Alt–Pleshko limit for a passive matrix addressed one row at a time

Claim. A matrix has N ≥ 2 rows, selected one at a time for equal times, and its pixels respond to rms voltage. The greatest ratio of on to off rms voltage that can be guaranteed for every image is

R_max = √[(√N + 1)/(√N − 1)].

It is reached when the row pulse is √N times the column amplitude. I first derive the ratio for column voltages of equal size and opposite sign, then show that no other pair of column levels does better.

Premises and conventions

P1. A frame of duration T is divided into N equal slots of duration T/N. In slot k, row k is selected and the other N − 1 rows are not.

P2. Within a slot all voltages are constant. Each pixel receives the full difference between its row voltage and its column voltage, so I take no voltage drop along the lines and no switching time.

P3. The state of a pixel is set by its rms voltage over a frame, V² = (1/T) ∫ v² dt, with the integral taken over the frame. The image is the same throughout the frame.

P4. Each pixel is either on or off, and on means the larger rms voltage. In slot k a column driver applies one of two levels, according to whether the pixel in row k of that column is to be on or off.

P5. In each slot all unselected rows share one voltage u. The selected row is at u + S, with the same S in every slot.

I count pixel voltage as row minus column. I also measure the column voltage downwards from u, writing c = u − (column voltage). The selected pixel of a column then receives

(u + S) − (u − c) = S + c,

and each unselected pixel of that column receives

u − (u − c) = c.

The reference u has dropped out, so it can be chosen freely later. I take S > 0. A negative S becomes positive when every voltage changes sign, which leaves all squares unchanged. With S = 0 all pixels of a column receive the same waveform, so an on pixel and an off pixel in that column could not be told apart.

Step 1: rms voltages for symmetric column levels

Let c = +D for an on pixel and c = −D for an off pixel, with D > 0. Consider one pixel during a frame.

In its own slot it receives S + D if it is on and S − D if it is off. In each of the other N − 1 slots it receives +D or −D, depending on the image data of another row. Both values have the square D², so the other data do not affect the mean square.

Each slot carries the weight 1/N in the time average. Therefore

V_on² = [(S + D)² + (N − 1)D²]/N
      = (S² + 2SD + ND²)/N,          (1)

V_off² = [(S − D)² + (N − 1)D²]/N
       = (S² − 2SD + ND²)/N.         (2)

In both lines the D² from the expanded square joins the (N − 1)D² of the unselected slots to make ND².

These expressions hold for every image. The unselected slots add the same amount to both mean squares, which pulls the ratio towards 1.

Step 2: one variable controls the ratio

The sum and difference of (1) and (2) are

V_on² + V_off² = 2(S² + ND²)/N,
V_on² − V_off² = 4SD/N.

I define x as the difference divided by the sum:

x = 2SD/(S² + ND²).                  (3)

Dividing (1) by (2), and then numerator and denominator by S² + ND², gives

(V_on/V_off)² = (1 + x)/(1 − x).     (4)

For 0 < x < 1 the right side equals −1 + 2/(1 − x), which rises with x. The greatest voltage ratio therefore belongs to the greatest x.

With the drive ratio b = S/D, equation (3) becomes

x = 2b/(b² + N).                     (5)

The common scale of S and D has cancelled. Raising both voltages by the same factor raises both rms values by that factor and leaves their ratio alone.

Step 3: the maximum

A square of a real number is not negative, so

(b − √N)² ≥ 0,
b² + N ≥ 2b√N.

Both sides of the last line are positive. Dividing 2b by them reverses the inequality:

x = 2b/(b² + N) ≤ 1/√N.              (6)

Equality requires b = √N. Since N ≥ 2, the bound is below 1, as (4) needs. Inserting x = 1/√N in (4) gives

(V_on/V_off)² = (1 + 1/√N)/(1 − 1/√N)
              = (√N + 1)/(√N − 1).   (7)

The square root is R_max, and the drive condition is

S = √N D.                            (8)

There is a direct reading of (8). The row pulse alone contributes S²/N to the mean square, since it lasts for one slot in N. The column signal alone contributes D², since it is present in all slots. At the optimum these two contributions are equal. What separates on from off is the cross term ±2SD/N.

Step 4: no other pair of column levels does better

So far I have assumed the levels +D and −D. Now let c = p for an on pixel and c = q for an off pixel, with p and q any real numbers. If |p| and |q| differ, the rms voltage of a pixel depends on the data of the other rows. A fair measure must then cover all images, so I define

G = (smallest on rms voltage over all images)/(largest off rms voltage over all images).

Let m be the larger of |p| and |q|. I take m > 0, because p = q = 0 would carry no data.

I choose a comparison image in which the other N − 1 pixels of the column all call for the level of magnitude m. With that background, an on pixel has the mean square [(S + p)² + (N − 1)m²]/N, and an off pixel has [(S + q)² + (N − 1)m²]/N. The smallest on value cannot exceed the first, and the largest off value cannot be less than the second. Hence

G² ≤ [(S + p)² + (N − 1)m²]/[(S + q)² + (N − 1)m²].   (9)

The denominator is positive because N ≥ 2 and m > 0. Since |p| ≤ m, the numerator obeys (S + p)² ≤ (S + m)². For the denominator I separate two cases.

Case A, m ≤ S. Here q ≥ −m gives S + q ≥ S − m ≥ 0, so (S + q)² ≥ (S − m)². Then

G² ≤ [(S + m)² + (N − 1)m²]/[(S − m)² + (N − 1)m²].

This is the ratio of (1) to (2) with D replaced by m. Step 3 bounds it by (√N + 1)/(√N − 1).

Case B, m > S. Here I use (S + q)² ≥ 0 together with S + m < 2m:

G² < [4m² + (N − 1)m²]/[(N − 1)m²] = (N + 3)/(N − 1).

To compare this with (7), I multiply the numerator and denominator of (7) by √N + 1:

(√N + 1)/(√N − 1) = (N + 2√N + 1)/(N − 1).

The difference of the two bounds is

(N + 2√N + 1)/(N − 1) − (N + 3)/(N − 1)
      = 2(√N − 1)/(N − 1)
      = 2/(√N + 1) > 0.

So case B stays below the limit.

Both cases give G ≤ R_max. Equality requires case A with p = m, q = −m and S = √N m. These are the symmetric levels of Step 1 with the drive ratio (8), and for them every image gives the ratio R_max. The limit is therefore attained, and under P1 to P5 this choice of levels is the one that attains it, up to a common scale and a common sign.

Step 5: absolute voltages

The ratio leaves the voltage scale open. I fix it by prescribing the off rms voltage. From (2), for any drive ratio b,

V_off² = D²(b² − 2b + N)/N,
D = V_off √[N/(b² − 2b + N)],   S = bD.              (10)

For b = √N the bracket b² − 2b + N is 2N − 2√N, so

D = V_off/√[2(1 − 1/√N)],                            (11)
S = √N D,
V_on = R_max V_off.

The largest pixel voltage is S + D, on a selected on pixel. It is a difference between a row output and a column output at the same instant. A shared voltage range for all drivers must therefore be at least S + D wide.

This width is also sufficient when S ≥ D, even with alternating polarity. I use the free reference u and choose the following actual output voltages.

Positive slot:
  selected row      S + D
  unselected rows   D
  column, on        0
  column, off       2D

Negative slot:
  selected row      0
  unselected rows   S
  column, on        S + D
  column, off       S − D

In the positive slot the selected pixel receives S + D for on and (S + D) − 2D = S − D for off. Unselected pixels receive D − 0 = D or D − 2D = −D. In the negative slot the selected pixel receives −(S + D) or −(S − D), and unselected pixels receive S − (S + D) = −D or S − (S − D) = D. Each negative value is the reverse of its positive counterpart.

All the listed outputs lie between 0 and S + D, because S ≥ D makes 2D ≤ S + D and S − D ≥ 0. If a frame of positive slots is followed by a frame of negative slots with the same image, the mean voltage on every pixel over the pair is zero. The squares are unchanged, so (1) and (2) still apply to each frame.

Step 6: how many rows a required ratio permits

Suppose the pixels need an on/off rms ratio of at least r > 1. The limit must satisfy

(√N + 1)/(√N − 1) ≥ r².

The left side equals 1 + 2/(√N − 1). Since √N − 1 and r² − 1 are both positive, I can rearrange:

2/(√N − 1) ≥ r² − 1,
√N − 1 ≤ 2/(r² − 1),
√N ≤ (r² + 1)/(r² − 1).

Squaring these positive quantities gives

N ≤ N_max = [(r² + 1)/(r² − 1)]².                    (12)

The largest permitted row count is the integer part of N_max, provided that it is at least 2.

For many rows, let y = 1/√N. Then R_max = √[(1 + y)/(1 − y)] has value 1 and slope 1 at y = 0. Thus √N (R_max − 1) tends to 1 as N grows: in this limit, four times as many rows leave half the fractional voltage margin.

Step 7: cost of a different drive ratio

Let b = t√N with t > 0. Equation (5) becomes

x = 2t√N/(t²N + N) = (1/√N) · 2/(t + 1/t).           (13)

The factor 2/(t + 1/t) is unchanged when t is replaced by 1/t. A drive ratio at half its optimum therefore gives the same on/off ratio as one at twice its optimum. For either, the factor is 4/5, so x falls to 4/5 of its greatest value.

Illustration: a 64-row monochrome graphic module

I take a model module with N = 64 rows that obeys P1 to P5. Its pixels have an assumed off rms voltage of 2 V and need an assumed on rms voltage of at least 2.2 V. The voltages below belong to this model.

The limit (7) gives

(V_on/V_off)² = (√N + 1)/(√N − 1) = 1.286,
R_max = 1.134.

The optimum drive ratio is S/D = √N = 8. From (11) and (8),

column amplitude       D = 1.512 V
row pulse              S = 12.09 V
selected on pixel      S + D = 13.61 V
selected off pixel     S − D = 10.58 V
unselected pixels      ±D = ±1.512 V

An on pixel spends one slot at S + D and 63 slots at magnitude D. Equation (1) then gives

V_on = √{[(S + D)² + (N − 1)D²]/N} = 2.268 V.

The same sum with S − D in the selected slot returns the prescribed off value of 2 V. The available window between off and on is 0.268 V, although the row pulse is 12.1 V.

The required ratio is r = 1.10, for which (12) gives N_max = 110.8. This pixel model therefore permits at most 110 rows, and the module meets the requirement.

Finally I halve the drive ratio to S/D = 4 and keep the off voltage fixed. From (10), D = 1.886 V and S = 7.542 V. The driver range S + D falls from 13.61 V to 9.428 V, while the on/off ratio falls from 1.134 to 1.106. The on voltage is then 2.211 V, which still meets the assumed requirement of 2.2 V. In this model the lower driver range is paid for with part of the voltage window.

Each curve peaks at S/D = √N, and the peak is lower for more rows. The curves give the on/off rms ratio from (4) and (5) against the drive ratio, with N fixed at 16, 64 and 256; the horizontal line is the required ratio r = 1.10. For N = 64 a range of drive ratios around the optimum meets the requirement, whereas for N = 256 even the peak stays below it.

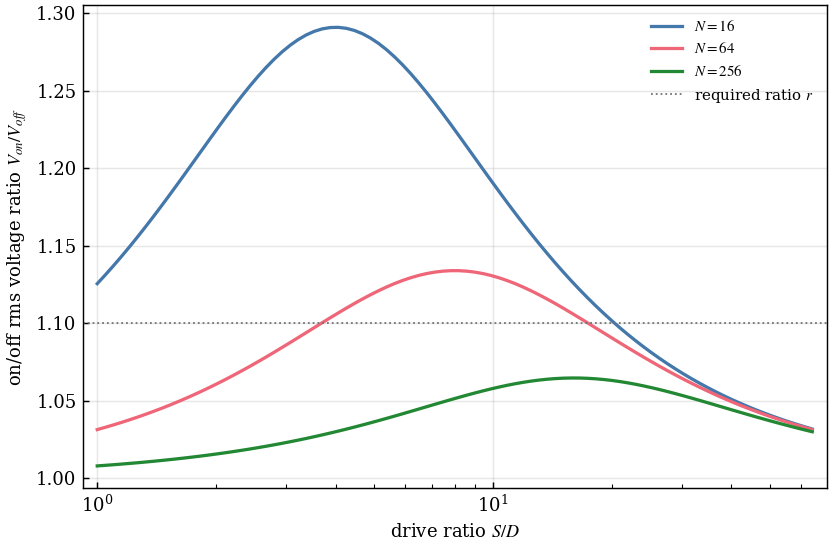

